\section*{Oxygen dose on bare SiGe: what constant sticking leaves out}

Bare SiGe that waits in a transfer chamber collects oxygen from the residual gas. The dose formula for this pause treats the sticking probability as a constant. This page finds the step that uses this assumption, derives the first correction when it is dropped, and evaluates the correction for a model pause.

\subsection*{Conventions and premises}

$Q$ is the number of O$_2$ molecules taken up per unit area since the start of the pause. Each molecule dissociates and fills two adsorption sites. With $n$ sites per unit area, the coverage by oxygen atoms is
\begin{equation}
\theta = \frac{2Q}{n}.
\label{eq:theta}
\end{equation}
The surface starts with $\theta=0$, Si and Ge sites count as alike, and adsorbed oxygen neither desorbs nor moves below the surface.

The gas is ideal and Maxwellian at temperature $T_g$, and $m$ is the mass of one O$_2$ molecule. The O$_2$ partial pressure at the wafer falls from $p_0$ towards a base value $p_b$ with time constant $\tau$:
\begin{equation}
p(t) = p_b + (p_0-p_b)\,e^{-t/\tau}.
\label{eq:p}
\end{equation}

\subsection*{Where the assumption enters}

The Hertz--Knudsen law gives the number of molecules that strike unit area per unit time. Multiplied by the sticking probability $s$, it gives the uptake rate:
\begin{equation}
\frac{dQ}{dt} = s(\theta)\,\frac{p(t)}{\sqrt{2\pi m k_B T_g}} .
\label{eq:rate}
\end{equation}
Through Eq.~\eqref{eq:theta}, $s$ depends on the dose already collected. The constant-sticking formula replaces $s(\theta)$ by its clean-surface value $s_0=s(0)$. The right-hand side then depends on time alone, and integration of Eq.~\eqref{eq:p} yields
\begin{equation}
Q_0(t) = s_0\,\frac{p_b t + (p_0-p_b)\,\tau\left(1-e^{-t/\tau}\right)}{\sqrt{2\pi m k_B T_g}} .
\label{eq:Q0}
\end{equation}
The subscript on $Q_0$ marks this constant-sticking dose. The corresponding coverage is $\theta_0 = 2Q_0/n$.

\subsection*{The first correction}

We now let $s$ vary. Dividing Eq.~\eqref{eq:rate} by $dQ_0/dt$ removes both the pressure and the time:
\begin{equation}
\frac{dQ}{dQ_0} = \frac{s(\theta)}{s_0} .
\label{eq:clock}
\end{equation}
So $Q_0$ serves as a clock. Two pauses with different pressure histories but equal $Q_0$ give the same true dose, provided that $s_0$, $n$ and the law $s(\theta)$ are the same.

Near the clean surface, write $s/s_0 = 1 - a\theta + O(\theta^2)$ with a constant $a$. To leading order $Q=Q_0$, so $\theta$ on the right of Eq.~\eqref{eq:clock} may be replaced by $2Q_0/n$. Integration from zero gives
\begin{equation}
Q = Q_0 - \frac{a}{n}\,Q_0^2 + O(Q_0^3),
\qquad
\frac{Q-Q_0}{Q_0} = -\frac{a}{2}\,\theta_0 + O(\theta_0^2).
\label{eq:first}
\end{equation}
The factor $1/2$ is an average over the pause. To this order the sticking has dropped by the fraction $a\theta_0$ at the end, but by half of that on average over the collected dose.

To fix $a$ we need an adsorption law. Suppose that a molecule needs two empty neighbouring sites, and that the occupations of the two sites are statistically independent. The probability that both are empty is $(1-\theta)^2$, so
\begin{equation}
s(\theta) = s_0(1-\theta)^2 ,\qquad a=2 .
\label{eq:law}
\end{equation}
The first correction is then
\begin{equation}
\boxed{\;\frac{Q-Q_0}{Q_0} \simeq -\theta_0 = -\frac{2Q_0}{n}\;}
\label{eq:result}
\end{equation}
In words: the constant-sticking formula overestimates the dose, and to first order the fractional error equals the coverage that the formula itself predicts.

\subsection*{Check against the closed solution}

For the law \eqref{eq:law}, Eq.~\eqref{eq:clock} can be integrated without an expansion. Separating variables gives $\theta/(1-\theta)=\theta_0$, hence
\begin{equation}
Q = \frac{Q_0}{1+\theta_0},
\qquad
\frac{Q}{Q_0} = 1-\theta_0+\frac{\theta_0^2}{1+\theta_0}.
\label{eq:closed}
\end{equation}
The last term is what the first correction leaves out. It is positive, so the first correction lowers the dose slightly too far. For a very long pause with $p_b>0$, $Q_0$ grows without bound while $Q$ tends to $n/2$, the dose that fills every site.

\subsection*{Size in the transfer pause}

The model pause has these inputs. The sticking probability and the site density are assumed parameters, so the results belong to the model surface and are not measured properties of SiGe.

\begin{center}
\begin{tabular}{ll}
O$_2$ molecular mass $m$ & 32 amu \\
Gas temperature $T_g$ & 300 K \\
Initial O$_2$ pressure $p_0$ & 20 $\mu$Pa \\
Base O$_2$ pressure $p_b$ & 1.0 $\mu$Pa \\
Time constant $\tau$ & 20 s \\
Length of pause $t$ & 120 s \\
Clean-surface sticking $s_0$ (assumed) & 0.02 \\
Site density $n$ (assumed) & 7 nm$^{-2}$
\end{tabular}
\end{center}

Work through the evaluation in this order:
\begin{enumerate}
\item Equation~\eqref{eq:Q0} gives $Q_0$ = 0.268 molecules per nm$^2$.
\item The predicted coverage is $\theta_0=2Q_0/n$ = 0.0767.
\item The first correction therefore lowers the dose by 7.67\,\%, to 0.248 molecules per nm$^2$.
\item The closed solution \eqref{eq:closed} gives a reduction of 7.12\,\%, to 0.249 molecules per nm$^2$.
\end{enumerate}
Here the term left out is less than a tenth of the first correction. For an areal density of oxygen atoms, double the molecular dose: the closed solution gives 0.499 atoms per nm$^2$.

How far can the first correction be trusted as the predicted coverage grows? The plot shows the fractional dose reduction $(Q_0-Q)/Q_0$ against $\theta_0$ for the law \eqref{eq:law}, from the first correction and from the closed solution. The two nearly agree at the model pause, but at $\theta_0$ = 0.5 the first correction gives a reduction of 50\,\% and the closed solution only 33.3\,\%.

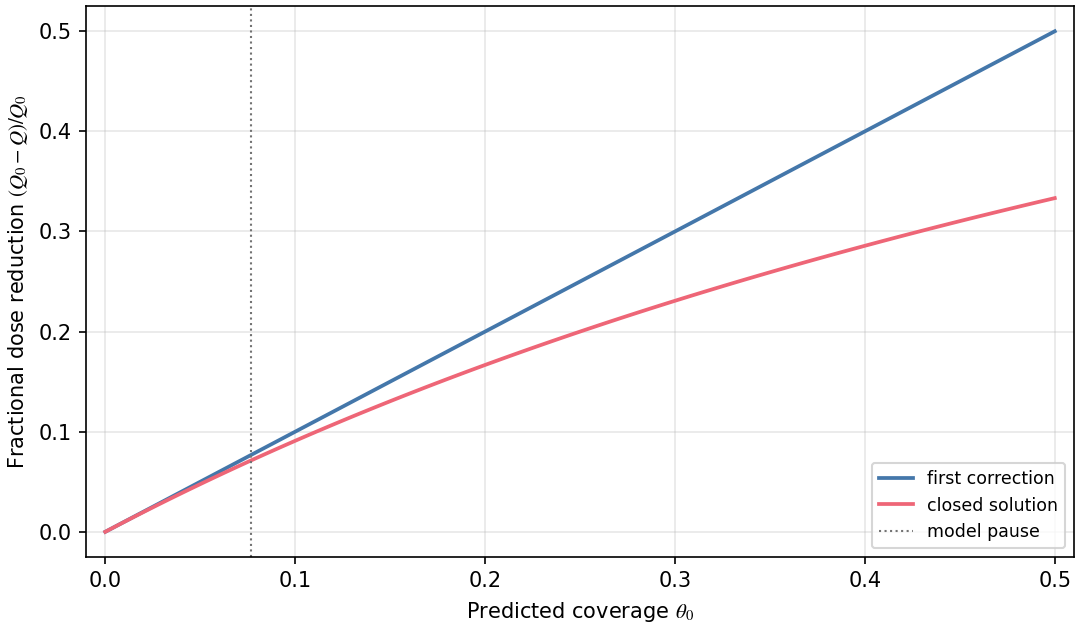

\subsection*{Two consequences for your own estimates}

\paragraph{Correct the total, not the parts.} Equation~\eqref{eq:Q0} is a sum of a base-pressure dose $Q_b$, from the term $p_b t$, and a decay dose $Q_d$, from the rest. The correction is quadratic in their sum:
\begin{equation}
-\frac{2}{n}(Q_b+Q_d)^2 = -\frac{2}{n}\left(Q_b^2+Q_d^2+2Q_bQ_d\right).
\label{eq:cross}
\end{equation}
If you correct each part separately and add the results, you lose the cross term. In this pause it carries 36.5\,\% of the first correction. The reason is that oxygen from either part blocks sites for both.

\paragraph{Turn a tolerance into a time.} Let $\varepsilon$ be the largest fractional first correction you are willing to ignore. Equation~\eqref{eq:result} then requires
\begin{equation}
Q_0(t) \le \frac{\varepsilon n}{2}.
\label{eq:tol}
\end{equation}
For $p_b>0$ the pressure $p(t)$ stays positive and $Q_0$ increases without bound, so the limit is reached at exactly one time. For $\varepsilon$ = 0.05 the limiting dose is 0.175 molecules per nm$^2$, reached after 30.0 s. The model pause is longer than this, so at this tolerance its dose needs the correction.

\subsection*{How much rests on the adsorption law}

The coefficient $a$ carries the adsorption law into the first correction. Suppose instead that one empty site decides whether the molecule sticks, so that $s=s_0(1-\theta)$, while two atoms still remain per molecule. Then $a=1$, and Eq.~\eqref{eq:first} gives a reduction of 3.83\,\% instead of 7.67\,\%. The sign is the same for every law with $a>0$, that is, whenever the first adsorbed oxygen lowers the sticking.